# Choosing a mixing weight for a screened potential

## Exercise

A graphene-like sheet is modelled by massive Dirac cones with an assumed gap of 0.1 eV, undoped and at zero temperature. Its static response in the random-phase approximation gives a dielectric function $\varepsilon(q)$. For an external potential $U_\text{ext}$, the screened potential $U$ is found by iteration, separately at each in-plane wave vector $q$:

$$U_{n+1} = (1-w)\,U_n + w\,[\,U_\text{ext} - (\varepsilon-1)\,U_n\,], \qquad U_0 = U_\text{ext}.$$

The figure shows the error $|U_n-U|/U$ at the start and after four steps, for three mixing weights $w$.

**(a)** Three external potentials each contain a single wave vector: 0.008, 0.05 and 0.3 nm⁻¹. Choose the best of the three weights for each.

**(b)** You can afford ten further steps. Do any of your choices change? Find $\varepsilon$ at the wave vectors where the best choice switches, and check your values against the dashed curve.

**(c)** A fourth potential contains all wave vectors on the axis, and one weight must serve them all. Choose it. After the ten further steps, at which $q$ is the relative error largest, and how large is it?

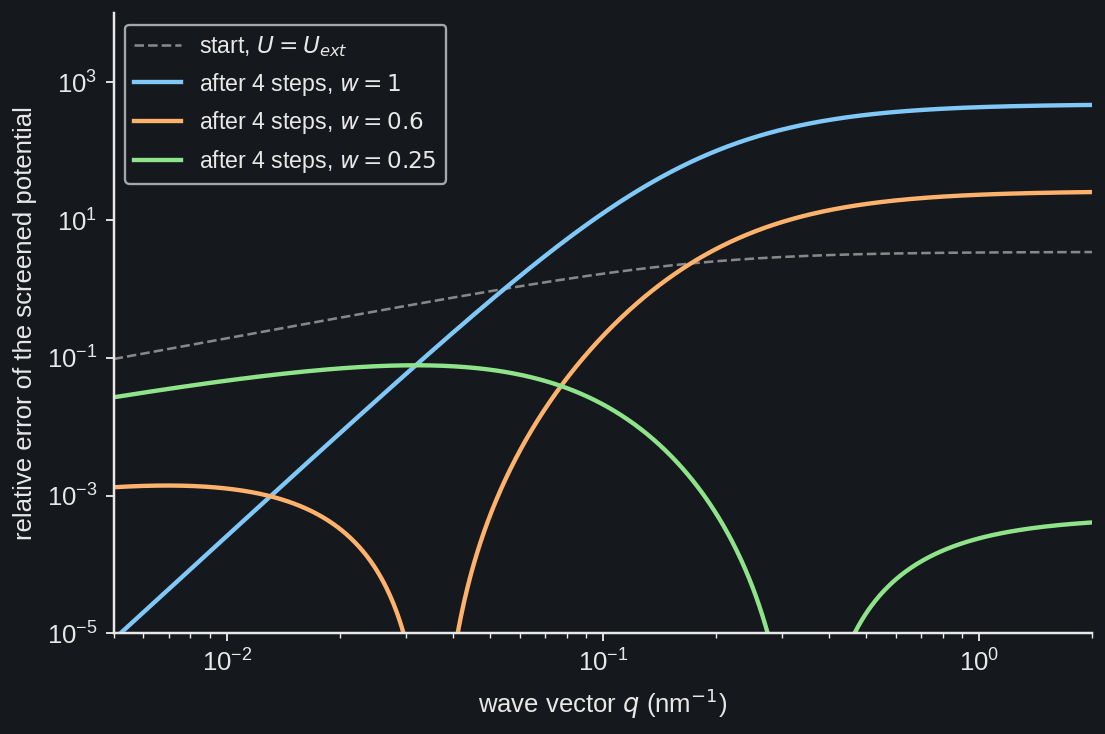

## Solution

**The error per step.** The exact solution is $U = U_\text{ext}/\varepsilon$. Subtracting it from the iteration shows that each step multiplies the error by $1-w\varepsilon$. The starting error is $\varepsilon-1$, so

$$\text{err}_n = (\varepsilon-1)\,|1-w\varepsilon|^n .$$

The dashed curve is therefore also a graph of $\varepsilon-1$.

**(a)** Take the lowest curve at each wave vector: blue ($w=1$) at 0.008 nm⁻¹, orange ($w=0.6$) at 0.05 nm⁻¹ and green ($w=0.25$) at 0.3 nm⁻¹. In the last case green has dropped below the frame, close to its zero at $\varepsilon = 1/w = 4$.

**(b)** Two weights give equal errors when $1-w_1\varepsilon = -(1-w_2\varepsilon)$, hence

$$\varepsilon = \frac{2}{w_1+w_2}.$$

The number of steps has cancelled. The curves will move, but their mutual crossings stay at the same $q$, so no choice changes.

- Blue to orange: $\varepsilon = 2/1.6 = 1.25$. Straight above this crossing, near 0.013 nm⁻¹, the dashed curve should stand at 0.25, and it does.
- Orange to green: $\varepsilon = 2/0.85 = 2.35$. Go straight up from this crossing to the dashed curve and compare its height with 1.35.

At the second switch both weights reduce the error by a factor of only 0.41 per step. Even with the best of the three weights at every $q$, this is where convergence is slowest.

**(c)** A weight fails wherever its curve lies above the dashed one, because the error has grown there and will keep growing. This excludes blue and orange at the right of the figure. Green stays below the dashed curve throughout, so $w=0.25$ is the choice.

To follow its hump, write $x=\varepsilon-1$. For $x<3$,

$$\text{err}_n = x\left(\frac{3-x}{4}\right)^n,$$

which is largest at $x = 3/(n+1)$. For $n=4$ this gives $x=0.6$ and an error of $0.6^5 \approx 0.078$, the top of the green hump. For $n=14$ it gives $x=0.2$. The dashed curve reaches that height at $q\approx 0.01$ nm⁻¹, so the hump has moved left, and its height is

$$0.2 \times 0.7^{14} \approx 1.4\times10^{-3}.$$

The part with $x>3$, at the far right, does not compete: its error shrinks at least about tenfold per step.

**What the ordering means.** In a metal, $\varepsilon$ grows as $q\to0$, and long waves are the ones that make a full update unstable. In this gapped sheet $\varepsilon\to1$ as $q\to0$, so the full update works best for long waves and diverges for short ones. A larger simulation cell adds smaller wave vectors, but here they cause no instability. With $w=0.25$ their error shrinks most slowly, by a factor near 3/4 per step, yet it also starts smallest. The last waves to meet a given tolerance are therefore those under the hump, and a tighter tolerance moves them to smaller $q$.